# Boys function recursion: how the error responds to a change of conditions

## Definitions and reference case

For integer $n\ge0$ and $x>0$ the Boys function is

$$F_n(x)=\int_0^1 t^{2n}e^{-xt^2}\,dt .$$

The integrand shows that $0<F_{n+1}<F_n$ and $dF_n/dx=-F_{n+1}$. The function enters the Coulomb integral of two s Gaussians with exponents $a$ and $b$,

$$\int\frac{e^{-a|\mathbf r-\mathbf R_a|^2}\,e^{-b|\mathbf r-\mathbf R_b|^2}}{|\mathbf r-\mathbf C|}\,d^3r=\frac{2\pi}{p}\,e^{-ab|\mathbf R_a-\mathbf R_b|^2/p}\,F_0(x),\qquad x=pR^2 .$$

Here $p=a+b$, and $R$ is the distance from a point charge at $\mathbf C$ to the product centre $(a\mathbf R_a+b\mathbf R_b)/p$.

A Cartesian d Gaussian is a linear combination of derivatives, up to second order, of an s Gaussian with respect to its centre. Each derivative raises the highest Boys order by one. A pair of d functions therefore needs $F_0,\dots,F_N$ with $N=4$. The same count gives $N=2$ for a p pair and $N=6$ for an f pair.

The reference case is a model of two d primitives on an Fe atom, with assumed exponents $a=$ 0.5 Å⁻² and $b=$ 0.5 Å⁻² and a point charge at an assumed distance of 1 Å. Thus $N=4$ and $x=1$.

Throughout, the starting value of a recursion is the single source of error: $e^{-x}$ and the arithmetic are taken as error-free. A computed value is written $F_n(1+\varepsilon_n)$, which defines the signed relative error $\varepsilon_n$.

## The recursion and its error factors

Integrate

$$\frac{d}{dt}\left(t^{2n+1}e^{-xt^2}\right)=(2n+1)\,t^{2n}e^{-xt^2}-2x\,t^{2n+2}e^{-xt^2}$$

from 0 to 1 and rearrange:

$$(2n+1)F_n=2xF_{n+1}+e^{-x}. \tag{1}$$

Solving for $F_n$ gives the downward step, and solving for $F_{n+1}$ gives the upward step.

> **Predict.** One direction adds two positive terms and the other subtracts them. Which direction reduces a relative error?

True and computed values both obey (1), so their differences satisfy $(2n+1)F_n\varepsilon_n=2xF_{n+1}\varepsilon_{n+1}$. Hence

$$\varepsilon_n=r_n\,\varepsilon_{n+1},\qquad r_n=\frac{2xF_{n+1}}{(2n+1)F_n}=1-\frac{e^{-x}}{(2n+1)F_n}. \tag{2}$$

The first form is positive and the second is below 1. A downward step shrinks the relative error, an upward step enlarges it, and both keep its sign.

The substitution $u=xt^2$ gives

$$F_n=\frac{\Gamma(n+\tfrac12)\,P(n+\tfrac12,x)}{2x^{n+1/2}},\qquad P(s,x)=\frac1{\Gamma(s)}\int_0^x u^{s-1}e^{-u}\,du ,$$

where $P$ is the regularised lower incomplete gamma function. Then $r_n=P(n+\tfrac32,x)/P(n+\tfrac12,x)$, and the product of the steps telescopes. For $N\ge1$ the upward amplification is

$$A_N=\frac{\varepsilon_N}{\varepsilon_0}=\frac{P(\tfrac12,x)}{P(N+\tfrac12,x)}=\frac{(2N-1)!!}{(2x)^N}\,\frac{F_0}{F_N}. \tag{3}$$

With $A_0=1$, the reference case gives:

| $n$ | $F_n(1)$ | $r_n$ | $A_n$ |
|---|---|---|---|
| 0 | 0.74682 | 0.507 | 1 |
| 1 | 0.18947 | 0.353 | 1.97 |
| 2 | 0.10027 | 0.266 | 5.59 |
| 3 | 0.066732 | 0.212 | 21.0 |
| 4 | 0.049623 | 0.176 | 98.8 |

An assumed error of 10⁻⁶ in $F_0$ becomes 9.88 × 10⁻⁵ in $F_4$, a loss of 2.0 decimal digits.

## Change 1: the exponents or the distance

Scaling both exponents by $\lambda$, or the distance by $\sqrt\lambda$, turns $x$ into $\lambda x$.

> **Predict.** Halve both exponents. Does $A_4$ rise or fall, and can it change by more than a factor of 16?

**Reasoning.** Define the sensitivity $S_N=d\ln A_N/d\ln x$. Differentiate the last form of (3), then use (1) to remove $F_{N+1}$ and $F_1$:

$$S_N=-N+x\left(\frac{F_{N+1}}{F_N}-\frac{F_1}{F_0}\right)=\frac{e^{-x}}2\left(\frac1{F_0}-\frac1{F_N}\right). \tag{4}$$

The second form is negative because $F_N<F_0$. The Cauchy–Schwarz inequality gives $F_{n+1}^2<F_nF_{n+2}$, so $F_{n+1}/F_n$ increases with $n$, and the first form exceeds $-N$. Therefore

$$-N<S_N<0 .$$

Integrating over $\ln x$ places the ratio $A_N(\lambda x)/A_N(x)$ between 1 and $\lambda^{-N}$. Halving the exponents raises $A_4$, by a factor below 16.

**Calculation.** At $x=1$, (4) gives $S_4=$ −3.46. Holding this slope fixed estimates the ratio as $\lambda^{S_4}$, while (3) gives the calculated ratio.

| Change | $\lambda$ | Predicted interval | Estimate | Calculated ratio | New $A_4$ |
|---|---|---|---|---|---|
| Distance halved | 1/4 | 1 to $4^4$ | 121 | 173 | 1.71 × 10⁴ |
| Exponents halved | 1/2 | 1 to $2^4$ | 11.0 | 12.3 | 1210 |
| Exponents doubled | 2 | $2^{-4}$ to 1 | 0.0908 | 0.109 | 10.8 |
| Distance doubled | 4 | $4^{-4}$ to 1 | 0.00825 | 0.0216 | 2.14 |

Each calculated ratio lies inside its interval and above the estimate. The two differ because the slope varies with $x$: it is −3.87 at $x=1/4$ and −1.71 at $x=4$.

## Change 2: the angular momentum

> **Predict.** Replace the d pair by an f pair at $x=1$. Do the two added upward steps cost more or less than the four earlier ones together?

**Reasoning.** Put $G_n=(2n+1)F_n$. The substitution $v=t^{2n+1}$ gives

$$G_n=\int_0^1\exp\left(-x\,v^{2/(2n+1)}\right)dv ,$$

so $G_n>G_{n+1}>e^{-x}$. Equations (1) and (2) give two forms of the upward factor:

$$\frac1{r_n}=\frac{2n+3}{2x}\,\frac{G_n}{G_{n+1}}=1+\frac{2n+3}{2x}\,\frac{e^{-x}}{G_{n+1}} .$$

The first supplies a lower bound and the second an upper bound:

$$\frac{2n+3}{2x}<\frac1{r_n}<1+\frac{2n+3}{2x}. \tag{5}$$

The added steps have $n=4$ and $n=5$. They must multiply the amplification by a factor between 35.75 and 48.75, which is less than the factor $A_4$ of the first four steps. Going to a p pair removes the steps $n=2$ and $n=3$, which must divide it by a factor between 15.75 and 24.75.

**Calculation.** Equation (3) gives $A_6=$ 3720, so $A_6/A_4=$ 37.7. For the p pair, $A_4/A_2=$ 17.7. Both lie within the predicted bounds.

## Change 3: moving the charge until upward recursion is harmless

Call the upward recursion harmless when $A_N\le2$. Since $S_N<0$, this holds for $x\ge x_*$, where $A_N(x_*)=2$.

> **Predict.** How large is $x_*$, and which way does it move when $N$ increases?

**Reasoning.** Each added step raises $A_N$ at fixed $x$, so $x_*$ increases with $N$. For its size, put $s=N+\tfrac12$.

- By (5), the last step alone gives $A_N>s/x$. Thus $A_N>2$ at $x=s/2$.
- $P(s,x)$ is the cumulative distribution function of a gamma variable with mean $s$ and variance $s$. Cantelli's inequality gives $P(s,s+\sqrt s)\ge\tfrac12$. Since $P(\tfrac12,x)<1$, it follows that $A_N<2$ at $x=s+\sqrt s$.

Hence $s/2<x_*<s+\sqrt s$, and the threshold is of order $N$.

**Calculation.** Solving $A_N=2$ with (3) gives:

| $N$ | Lower bound | $x_*$ | Upper bound |
|---|---|---|---|
| 4 | 2.25 | 4.16 | 6.62 |
| 6 | 3.25 | 6.17 | 9.05 |
| 12 | 6.25 | 12.17 | 16.04 |

In all three cases $x_*$ lies between $N$ and $N+\tfrac12$. For the model d pair, the charge must move from 1 Å to at least $\sqrt{x_*/p}=$ 2.04 Å.

Compared with the d pair, the f pair has a larger upward amplification at every $x$ and the p pair a smaller one, as the logarithmic plot of (3) shows. Each of the three curves falls with a slope near $-N$ at small $x$ and levels off towards 1, crossing $A_N=2$ at $x_*=$ 4.16 for the d pair and 6.17 for the f pair. The straight line is the fixed-slope estimate of Change 1, which touches the d curve at $x=1$ and lies below it elsewhere.

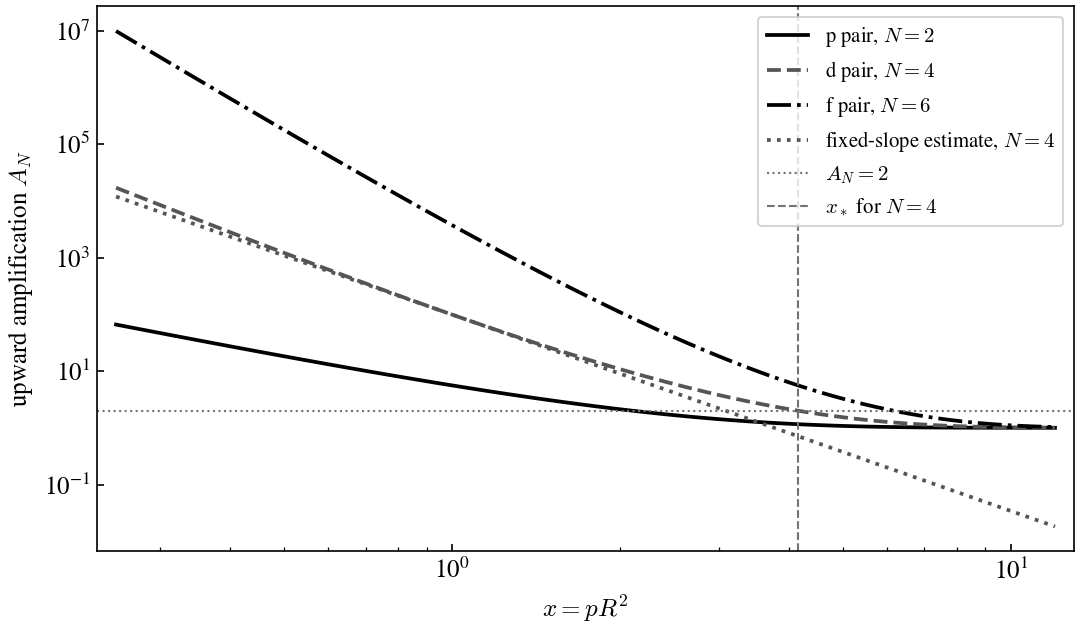

## Change 4: the direction and the starting order

> **Predict.** At $x=1$, start at order $M=10$ with the value zero in place of $F_{10}$ and recur downward. Is the resulting $F_4$ too large or too small, and by how much? Does doubling $x$ help, as it did for upward recursion?

**Reasoning.** A starting value of zero means $\varepsilon_M=-1$. Repeated use of (2) gives

$$\varepsilon_N=-\prod_{n=N}^{M-1}r_n=-\frac{A_N}{A_M}=-\frac{P(M+\tfrac12,x)}{P(N+\tfrac12,x)}. \tag{6}$$

The result is too small. By (5), $|\varepsilon_4|$ is below $\prod_{n=4}^{9}2x/(2n+3)=$ 4.40 × 10⁻⁶.

The response to $x$ is $d\ln|\varepsilon_N|/d\ln x=S_N-S_M$. The second form of (4) shows that this is positive, and the first shows that it is below $M-N$. Doubling $x$ therefore increases $|\varepsilon_4|$, by a factor below $2^6$.

**Calculation.** At $x=1$, (6) gives $\varepsilon_4=$ −3.97 × 10⁻⁶. The remaining four steps divide this by $A_4$ and leave $\varepsilon_0=$ −4.02 × 10⁻⁸. At $x=2$ the error in $F_4$ is −2.24 × 10⁻⁴, larger in size by a factor of 56.6. The same doubling that divides the upward error in $F_4$ by 9.17 thus multiplies its downward error.